# Appendix: Flow–concentration covariance in pulsed exhaust

## Premises and notation

Gas passes a fixed cross-section of an exhaust line with total molar flow $N(t)$, and one of its species has the mole fraction $c(t)$ there. The mole fraction is taken to be uniform over the section, and the species crosses the section with the flow, without axial diffusion. Its molar flow is then $n(t)=N(t)\,c(t)$. All signals are bounded and piecewise continuous, and $N$ stays above a positive lower limit, so there is no backflow.

The time average and the covariance over an interval of length $T$ are

$$\langle X\rangle=\frac1T\int_0^T X(t)\,\mathrm dt,\qquad \operatorname{Cov}(X,Y)=\big\langle (X-\langle X\rangle)(Y-\langle Y\rangle)\big\rangle ,$$

and the standard deviation is $\sigma_X=\sqrt{\operatorname{Cov}(X,X)}$. For periodic signals $T$ is one period.

The mean emission $E$, taken to be positive, is the mean molar flow of the species through the chosen section. It is compared with the estimate $E_{\rm sep}$ formed from separate averages:

$$E=\langle Nc\rangle,\qquad E_{\rm sep}=\langle N\rangle\langle c\rangle,\qquad \delta=\frac{E_{\rm sep}-E}{E}.$$

A positive relative error $\delta$ means that the emission is overstated.

## Problem 1. The covariance identity

(a) Find the difference between $E$ and $E_{\rm sep}$. (b) Relate $\delta$ to the relative fluctuations of the two signals. (c) Evaluate the covariance of two sinusoidal signals. (d) Find the mean mole fraction that gives $E$ when multiplied by $\langle N\rangle$, and a way of sampling that yields it. (e) Sum the errors over all species in the gas.

**Solution.** (a) Write $N=\langle N\rangle+\tilde N$ and $c=\langle c\rangle+\tilde c$, so that $\langle\tilde N\rangle=\langle\tilde c\rangle=0$. The product is

$$Nc=\langle N\rangle\langle c\rangle+\langle N\rangle\tilde c+\langle c\rangle\tilde N+\tilde N\tilde c .$$

The two middle terms average to zero, and the last averages to the covariance:

$$\langle Nc\rangle=\langle N\rangle\langle c\rangle+\operatorname{Cov}(N,c). \tag{1}$$

Hence $E_{\rm sep}-E=-\operatorname{Cov}(N,c)$. No term was dropped, so this holds for fluctuations of any amplitude and shape. A positive covariance makes the separate averages understate the emission, and a negative one makes them overstate it. For periodic signals every whole number of periods gives the same averages, so a longer record leaves the error unchanged.

(b) Define $\kappa=\operatorname{Cov}(N,c)/(\langle N\rangle\langle c\rangle)$. Equation (1) becomes $E=(1+\kappa)E_{\rm sep}$, and the Cauchy–Schwarz inequality gives $|\operatorname{Cov}(N,c)|\le\sigma_N\sigma_c$. Therefore

$$\delta=-\frac{\kappa}{1+\kappa},\qquad |\kappa|\le\frac{\sigma_N}{\langle N\rangle}\,\frac{\sigma_c}{\langle c\rangle}. \tag{2}$$

The error vanishes if either signal is constant.

(c) Let $\tilde N=\hat N\cos\omega t$ and $\tilde c=\hat c\cos(\omega t-\varphi)$, with $\omega=2\pi/T$ and positive amplitudes. Their product is $\tfrac12\hat N\hat c\,[\cos\varphi+\cos(2\omega t-\varphi)]$, and its average is

$$\operatorname{Cov}(N,c)=\tfrac12\hat N\hat c\cos\varphi .$$

The emission is understated for signals in phase and overstated for signals in antiphase. At $\varphi=\pi/2$ the error is zero although both signals fluctuate. The means and amplitudes therefore do not determine the error without the relative timing.

(d) The required mean is the flow-weighted mole fraction

$$c_w=\frac{\langle Nc\rangle}{\langle N\rangle}=\langle c\rangle+\frac{\operatorname{Cov}(N,c)}{\langle N\rangle}. \tag{3}$$

Let a side stream be drawn at the molar rate $r(t)$ into an initially empty container in which nothing reacts. After the time $T$ the container holds $T\langle r\rangle$ moles of gas, of which $T\langle rc\rangle$ belong to the species. A constant $r$ thus collects the mole fraction $\langle c\rangle$, whereas $r\propto N$ collects $c_w$.

(e) The mole fractions $c_i$ of all species add up to one, and the covariance is linear in each argument. Hence $\sum_i\operatorname{Cov}(N,c_i)=\operatorname{Cov}(N,1)=0$. If one species is understated, at least one other is overstated, and the estimates still add up to $\langle N\rangle$. A balance of total moles cannot reveal the error.

## Problem 2. Bounds and dilution

(a) Bound $\delta$ when the flow lies between $N_{\min}$ and $N_{\max}$. (b) Find the sign of $\delta$ for a species whose own flow $n$ is constant. (c) A steady purge $P$, free of the species, is added to a process flow $q(t)$, so that $N=P+q$. Find $\delta$ for large $P$, with $q(t)$ and $n(t)$ held fixed.

**Solution.** (a) Since $c=n/N$, the two quantities to be compared are $E=\langle n\rangle$ and $E_{\rm sep}=\langle N\rangle\langle n/N\rangle$. It follows that

$$\delta=\frac{1}{\langle n\rangle}\left\langle n\left(\frac{\langle N\rangle}{N}-1\right)\right\rangle . \tag{4}$$

This is an average of $\langle N\rangle/N-1$ with the non-negative weight $n(t)$, so it lies between the extreme values of that function:

$$\frac{\langle N\rangle}{N_{\max}}-1\;\le\;\delta\;\le\;\frac{\langle N\rangle}{N_{\min}}-1 . \tag{5}$$

The lower bound is reached when all of the species passes at the highest flow, and the upper bound when all of it passes at the lowest flow.

(b) For constant $n$, Eq. (4) reduces to $\delta=\langle N\rangle\langle 1/N\rangle-1$. The Cauchy–Schwarz inequality applied to $\sqrt N$ and $1/\sqrt N$ gives $\langle N\rangle\langle1/N\rangle\ge1$, with equality for constant flow. A steady source in a varying total flow is therefore overstated.

(c) The purge cancels from the difference $\langle N\rangle-N=\langle q\rangle-q$, and Eq. (4) becomes

$$\delta=-\frac1{\langle n\rangle}\left\langle n\,\frac{q-\langle q\rangle}{P+q}\right\rangle .$$

Because $q$ is bounded, $P/(P+q)$ tends to one uniformly in time, and

$$\lim_{P\to\infty}P\,\delta=-\frac{\operatorname{Cov}(n,q)}{\langle n\rangle}. \tag{6}$$

If $n$ and $q$ have a nonzero covariance, the error falls as $1/P$ at large purge flow. The emission $\langle n\rangle$ does not change.

## Problem 3. A cycle of two steps

The flow has the constant value $N_1$ during step 1, of duration $t_1$, and $N_2$ during step 2, of duration $t_2$. Let $T=t_1+t_2$, $d=t_1/T$ and $\Delta N=N_1-N_2$.

(a) Find the covariance for an arbitrary $c(t)$. (b) Species A flows at the constant rate $n_A$ in step 1 and is absent in step 2. Species B flows at the constant rate $n_B$ in step 2 and is absent in step 1. Find their errors. (c) Find the error of a weighted sum of the two emissions. (d) Find the purge that keeps both relative errors within a tolerance $\varepsilon$.

**Solution.** (a) The mean flow is $\langle N\rangle=dN_1+(1-d)N_2$. The fluctuation $\tilde N$ equals $(1-d)\Delta N$ in step 1 and $-d\,\Delta N$ in step 2. Since $\langle\tilde N\rangle=0$, the covariance equals $\langle\tilde Nc\rangle$. With $\bar c_1$ and $\bar c_2$ denoting the time averages of $c$ within the two steps,

$$\operatorname{Cov}(N,c)=d(1-d)\,\Delta N\,(\bar c_1-\bar c_2). \tag{7}$$

The shape of $c(t)$ enters through these two step averages alone.

(b) For A, the step averages are $\bar c_1=c_A=n_A/N_1$ and $\bar c_2=0$, and the emission is $E_A=d\,n_A$. For B, they are $\bar c_1=0$ and $\bar c_2=c_B=n_B/N_2$, and the emission is $E_B=(1-d)\,n_B$. Inserting these into $\delta=-\operatorname{Cov}(N,c)/E$ gives

$$\delta_A=-(1-d)\,\frac{\Delta N}{N_1},\qquad \delta_B=d\,\frac{\Delta N}{N_2}. \tag{8}$$

For $\Delta N>0$, A is understated and B is overstated. The two values equal $\langle N\rangle/N_1-1$ and $\langle N\rangle/N_2-1$, so they attain the bounds (5). At given total flows they are independent of $n_A$ and $n_B$, and at given $d$ they are independent of the period.

(c) Let $W=w_AE_A+w_BE_B$, where the positive weights are molar masses, or molar masses multiplied by assigned warming potentials. Equations (1) and (7) give

$$W_{\rm sep}-W=-d(1-d)\,\Delta N\,(w_Ac_A-w_Bc_B). \tag{9}$$

The two errors cancel in the sum when $w_B/w_A=c_A/c_B$, even though each species is misstated.

(d) Write $N_j=P+q_j$, with $\Delta q=q_1-q_2>0$. Then $\Delta N=\Delta q$ for every $P$, and both errors in Eq. (8) decrease in magnitude as $P$ grows. Solving $|\delta_A|\le\varepsilon$ and $\delta_B\le\varepsilon$ for the purge gives

$$P\ge\max\left[\frac{(1-d)\,\Delta q}{\varepsilon}-q_1,\;\frac{d\,\Delta q}{\varepsilon}-q_2\right]. \tag{10}$$

## Problem 4. Periodic relaxation between two levels

During step $j$ of the cycle, a continuous signal $y$ relaxes toward a constant $u_j$ according to

$$\frac{\mathrm dy}{\mathrm dt}=\frac{x_j}{t_j}\,(u_j-y),\qquad j=1,2, \tag{11}$$

where $x_j>0$ is the duration of the step in units of its relaxation time. Find the difference $\bar y_1-\bar y_2$ of the step averages in the periodic state, together with its bounds and its limit for slow relaxation.

**Solution.** Put $a=e^{-x_1}$ and $b=e^{-x_2}$. The difference between any two solutions shrinks by the factor $ab$ in each cycle, so every solution approaches the same periodic state. In that state let $y_s$ and $y_e$ be the values at the start and at the end of step 1. Solving Eq. (11) in each step gives

$$y_e-u_1=a\,(y_s-u_1),\qquad y_s-u_2=b\,(y_e-u_2).$$

The swing $D=y_e-y_s$ can therefore be written as $D=(1-a)(u_1-y_s)$ and as $D=(1-b)(y_e-u_2)$. Dividing these by $1-a$ and $1-b$, respectively, and adding them gives

$$\frac{D}{1-a}+\frac{D}{1-b}=u_1-u_2+D .$$

With $1/(1-e^{-x})=\tfrac12[1+\coth(x/2)]$, the swing is

$$D=\frac{2\,(u_1-u_2)}{\coth(x_1/2)+\coth(x_2/2)} .$$

Integrating Eq. (11) over each step gives $D=x_1(u_1-\bar y_1)$ and $-D=x_2(u_2-\bar y_2)$. Thus $\bar y_1=u_1-D/x_1$ and $\bar y_2=u_2+D/x_2$, and their difference is

$$\bar y_1-\bar y_2=G\,(u_1-u_2),\qquad G(x_1,x_2)=1-\frac{2\,(1/x_1+1/x_2)}{\coth(x_1/2)+\coth(x_2/2)}. \tag{12}$$

For $z>0$, both $\coth z>1/z$ and $\coth z>1$ hold. The first inequality makes the positive fraction in Eq. (12) smaller than one, and the second makes it smaller than $1/x_1+1/x_2$. For slow relaxation, the expansion $\coth z=1/z+z/3+O(z^3)$ turns the denominator into $2(1/x_1+1/x_2)+(x_1+x_2)/6$ up to terms of third order. Together these give

$$0<G<1,\qquad 1-G<\frac1{x_1}+\frac1{x_2},\qquad G\simeq\frac{x_1x_2}{12}\quad(x_1,x_2\ll1). \tag{13}$$

## Problem 5. A mixing vessel upstream of the section

The two-step flow passes through a well-mixed vessel that holds a constant amount $H$ of gas. Nothing reacts or adsorbs in it, and the inlet mole fraction $u(t)$ has the constant value $u_j$ in step $j$. Find the emission and the error $\delta_{\rm out}$ at the outlet in the periodic state, in terms of their values at the inlet.

**Solution.** Because $H$ is constant, the total outflow equals the total inflow $N(t)$ at each instant. The outlet has the composition $c$ of the vessel, and the balance of the species reads

$$H\,\frac{\mathrm dc}{\mathrm dt}=N\,(u-c).$$

The left side averages to zero over a period, so $\langle Nc\rangle=\langle Nu\rangle$. The vessel leaves the emission unchanged.

The balance has the form of Eq. (11) with $x_j=N_jt_j/H$, the number of vessel contents displaced during step $j$. By Eq. (12) the difference of the step averages is multiplied by $G$, and by Eq. (7) so is the covariance. Since $E$ is unchanged,

$$\delta_{\rm out}=G\!\left(\frac{N_1t_1}{H},\frac{N_2t_2}{H}\right)\delta_{\rm in}. \tag{14}$$

The factor is the same for all species, and by Eq. (13) it reduces each error without changing its sign. For large holdup it approaches $N_1N_2t_1t_2/(12H^2)$. In the limit $H\to\infty$ the swing $D$ vanishes and $c$ becomes constant. The conservation of $\langle Nc\rangle$ then fixes that constant at the flow-weighted mole fraction of the inlet, Eq. (3).

## Problem 6. A slow or delayed analyser

The mole fraction at the section has the constant value $c_j$ in step $j$. The flow is recorded without lag and multiplied at each instant by an analyser reading $m(t)$, which gives the estimate $E_m=\langle Nm\rangle$. Find its relative error $\delta_m=(E_m-E)/E$ in the periodic state (a) for a first-order response, $\tau\,\mathrm dm/\mathrm dt=c-m$, and (b) for a pure delay, $m(t)=c(t-\theta)$, with $0\le\theta\le\min(t_1,t_2)$.

**Solution.** In both cases $\langle m\rangle=\langle c\rangle$. In (a) this follows from averaging the response equation over a period, and in (b) from the invariance of a periodic average under a shift of time. Equation (1), applied to $N$ and $m$, then gives $E_m=E_{\rm sep}+\operatorname{Cov}(N,m)$.

Define the factor $g$ by $\bar m_1-\bar m_2=g\,(c_1-c_2)$. By Eq. (7), $\operatorname{Cov}(N,m)=g\operatorname{Cov}(N,c)$. Subtracting Eq. (1) from $E_m$ leaves $E_m-E=-(1-g)\operatorname{Cov}(N,c)$, or

$$\delta_m=(1-g)\,\delta , \tag{15}$$

where $\delta$ is the error of the separate averages.

(a) The response equation is Eq. (11) with $x_j=t_j/\tau$ and $u_j=c_j$, so

$$g=G\!\left(\frac{t_1}{\tau},\frac{t_2}{\tau}\right). \tag{16}$$

As $\tau\to\infty$, $g$ tends to zero and the time-resolved product acquires the full error of the separate averages. The same function $G$ thus acts in opposite ways in Eqs. (14) and (15). The vessel smooths the composition of the gas and leaves the fraction $G$ of the error. The analyser smooths the reading, while the covariance in the gas persists, and leaves the fraction $1-G$.

(b) During the first interval $\theta$ of each step the analyser reports the value of the preceding step. Hence $\bar m_1=c_1-(\theta/t_1)(c_1-c_2)$ and $\bar m_2=c_2+(\theta/t_2)(c_1-c_2)$, which gives

$$1-g=\theta\left(\frac1{t_1}+\frac1{t_2}\right). \tag{17}$$

For $\theta>t_1t_2/T$ this factor exceeds one. The misaligned product then has a larger error than the separate averages.

## Problem 7. SF₆ and C₄F₈ switching in deep silicon etching

A model etcher alternates between an etch step (step 1) and a passivation step (step 2). All of its parameters in the following table are assumed.

| Assumed parameter | Etch step | Passivation step |
|---|---|---|
| Feed gas | SF₆ | C₄F₈ |
| Duration $t_j$ (s) | 6 | 3 |
| Feed $f_j$ (mmol/s) | 0.40 | 0.15 |
| Converted fraction $U_j$ | 0.4 | 0.6 |

The converted SF₆ is assumed to follow the net reaction

$$2\,\mathrm{SF_6}+\mathrm{Si}\to2\,\mathrm{SF_4}+\mathrm{SiF_4}.$$

Half of the converted C₄F₈ is assumed to remain as a solid film that releases no gas, and the other half to leave by $\mathrm{C_4F_8}\to2\,\mathrm{C_2F_4}$. The chamber, lines and pump of the model neither store gas nor mix the gas of successive steps, so the exhaust follows the feed without delay.

The steady flow of inert nitrogen is assumed to be 0.05 mmol/s in the foreline, between chamber and pump, and 15 mmol/s in total in the purged exhaust behind the pump. The atomic masses are given as 12.011 amu for C, 18.998 amu for F and 32.06 amu for S.

For both sections, find the true and the estimated emissions of SF₆ and C₄F₈, and the masses that pass in a run of 200 cycles. Find also the error of the combined mass in the foreline.

**Solution.** Let $\nu_j$ be the moles of gas formed per mole of feed converted. The assumed reactions give $\nu_1=3/2$ and $\nu_2=1$. The process flow is the sum of unconverted feed and products,

$$q_j=f_j\,[\,1+(\nu_j-1)\,U_j\,],$$

which is 0.480 mmol/s in the etch step and 0.150 mmol/s in the passivation step. The flow difference $\Delta N$ is 0.330 mmol/s at both sections, and the etch step occupies the fraction $d$ = 0.667 of the cycle.

SF₆ is species A of Problem 3, with $n_A=f_1(1-U_1)$ = 0.240 mmol/s. C₄F₈ is species B, with $n_B=f_2(1-U_2)$ = 0.0600 mmol/s.

In the foreline, $N_1$ is 0.530 mmol/s, $N_2$ is 0.200 mmol/s and $\langle N\rangle$ is 0.420 mmol/s. In the purged exhaust the three flows are 15.48, 15.15 and 15.37 mmol/s.

The time-averaged mole fractions are $d\,c_A$ and $(1-d)\,c_B$. Equation (7) gives the covariances, and Eq. (8) gives the relative errors. Each mass is the mean molar emission multiplied by the run time of 1800 s and by the molar mass, which is 146.0 g/mol for SF₆ and 200.0 g/mol for C₄F₈.

| Quantity | SF₆, foreline | C₄F₈, foreline | SF₆, purged | C₄F₈, purged |
|---|---|---|---|---|
| $\langle c\rangle$ | 0.302 | 0.100 | 0.0103 | 0.00132 |
| $E_{\rm sep}$ (mmol/s) | 0.127 | 0.0420 | 0.159 | 0.0203 |
| $\operatorname{Cov}(N,c)$ (mmol/s) | 0.0332 | −0.0220 | 0.00114 | −2.90 × 10⁻⁴ |
| $E$ (mmol/s) | 0.160 | 0.0200 | 0.160 | 0.0200 |
| $\delta$ (%) | −20.8 | +110 | −0.711 | +1.45 |
| True mass (g) | 42.1 | 7.20 | 42.1 | 7.20 |
| Estimated mass (g) | 33.3 | 15.1 | 41.8 | 7.31 |

In each column, $E_{\rm sep}$ and the covariance add up to $E$, as Eq. (1) requires. SF₆ passes during the step of high flow and is understated. C₄F₈ passes during the step of low flow and is overstated, in the foreline by more than a factor of two. The purge divides the two errors by 29.2 and 75.8, respectively, while the true masses stay the same.

With molar masses as weights, Eq. (9) gives a relative error of −1.64 % for the combined mass in the foreline. Its magnitude is less than a tenth of either individual error, because the ratio of the molar masses, 1.37, lies near the ratio $c_A/c_B$ = 1.51 at which the errors cancel. A small error in the combined mass therefore does not establish small errors in the two gases.

## Problem 8. Reducing the error for the model etcher

The tolerance on the relative error of each gas is $\varepsilon$ = 0.01. Examine the following measures separately.

(a) Find the nitrogen flow at which separate averages meet the tolerance.

(b) Insert into the foreline a well-mixed vessel of ideal gas, with an assumed volume $V$ = 0.01 m³, an assumed constant pressure $p$ = 100 Pa and an assumed temperature $T_g$ = 300 K. Find the errors at its outlet, and the holdup at which the larger error equals the tolerance.

(c) Form the time-resolved product in the foreline, using an analyser with an assumed response time $\tau$ = 5 s, or one with an assumed pure delay $\theta$ = 2.5 s. Find the errors, and a limit on $\tau$ or $\theta$ that ensures the tolerance.

(d) Sample the foreline at a rate proportional to the flow.

**Solution.** (a) In Eq. (10) the C₄F₈ term is the larger one, and it requires a nitrogen flow of at least 21.85 mmol/s. The assumed 15 mmol/s of the purged exhaust meets the tolerance for SF₆ but not for C₄F₈.

The figure compares the magnitudes of the SF₆ and C₄F₈ errors of Eq. (8) with the tolerance as the nitrogen flow $P$ varies, at fixed $q_1$ = 0.480 mmol/s, $q_2$ = 0.150 mmol/s and $d$ = 0.667. Both errors level off where $P$ is small against the process flows and fall as $1/P$ at large purge, in agreement with Eq. (6). The SF₆ curve reaches the tolerance at 10.52 mmol/s and the C₄F₈ curve only at 21.85 mmol/s, so the purged exhaust lies between the two crossings.

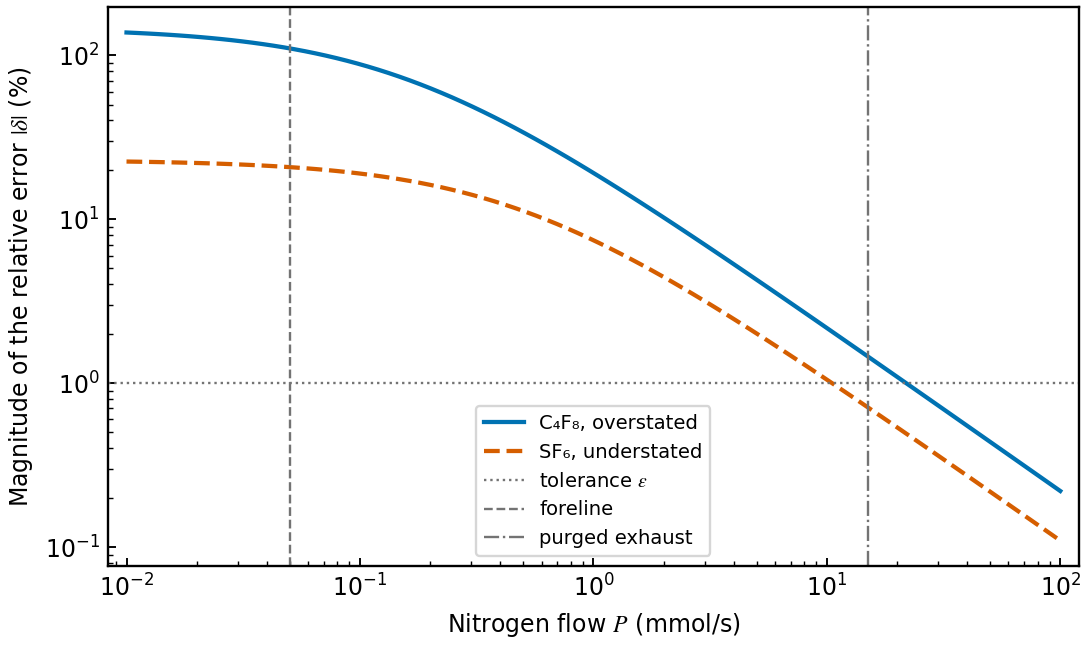

(b) The ideal gas law, with the molar gas constant $R$, gives the holdup $H=pV/(RT_g)$ = 0.401 mmol. The displacement numbers are $x_1$ = 7.93 and $x_2$ = 1.50, and Eq. (12) gives $G$ = 0.384. By Eq. (14), the errors at the outlet are −7.96 % for SF₆ and +42.2 % for C₄F₈. Both lie outside the tolerance.

The C₄F₈ error is the larger in magnitude, so the required holdup solves $G\,\delta_B=\varepsilon$, with $\delta_B$ taken from the foreline column. The numerical root is 4.15 mmol, which corresponds to 0.103 m³ at the same pressure and temperature. The slow-relaxation limit in Eq. (13) gives the closed estimate

$$H\simeq\sqrt{\frac{N_1N_2\,t_1t_2\,\delta_B}{12\,\varepsilon}},$$

which evaluates to 4.18 mmol.

(c) For the first-order analyser, Eq. (16) gives $g$ = 0.0557, so the time-resolved product recovers less than a tenth of the covariance. By Eq. (15), the remaining errors are −19.6 % for SF₆ and +104 % for C₄F₈.

The assumed delay exceeds $t_1t_2/T$ = 2 s, and Eq. (17) gives $1-g$ = 1.25. The errors grow to −25.9 % for SF₆ and +137.5 % for C₄F₈.

By Eq. (13), the first-order response has $1-g<\tau(1/t_1+1/t_2)$, and this bound has the form of Eq. (17). Either analyser therefore meets the tolerance for both gases if its $\tau$ or $\theta$ does not exceed

$$\frac{\varepsilon}{\delta_B}\,\frac{t_1t_2}{T},$$

which is 0.0182 s for this cycle.

(d) By Eq. (3), a sample drawn in proportion to the foreline flow over whole cycles has the mole fractions 0.381 for SF₆ and 0.0476 for C₄F₈. A sample drawn at a constant rate has 0.302 and 0.100. For each gas the difference between the two samples is $\operatorname{Cov}(N,c)/\langle N\rangle$. Multiplying the flow-weighted values by $\langle N\rangle$ therefore restores the covariance term of Eq. (1) and returns the true emissions of the model run, 42.1 g of SF₆ and 7.20 g of C₄F₈.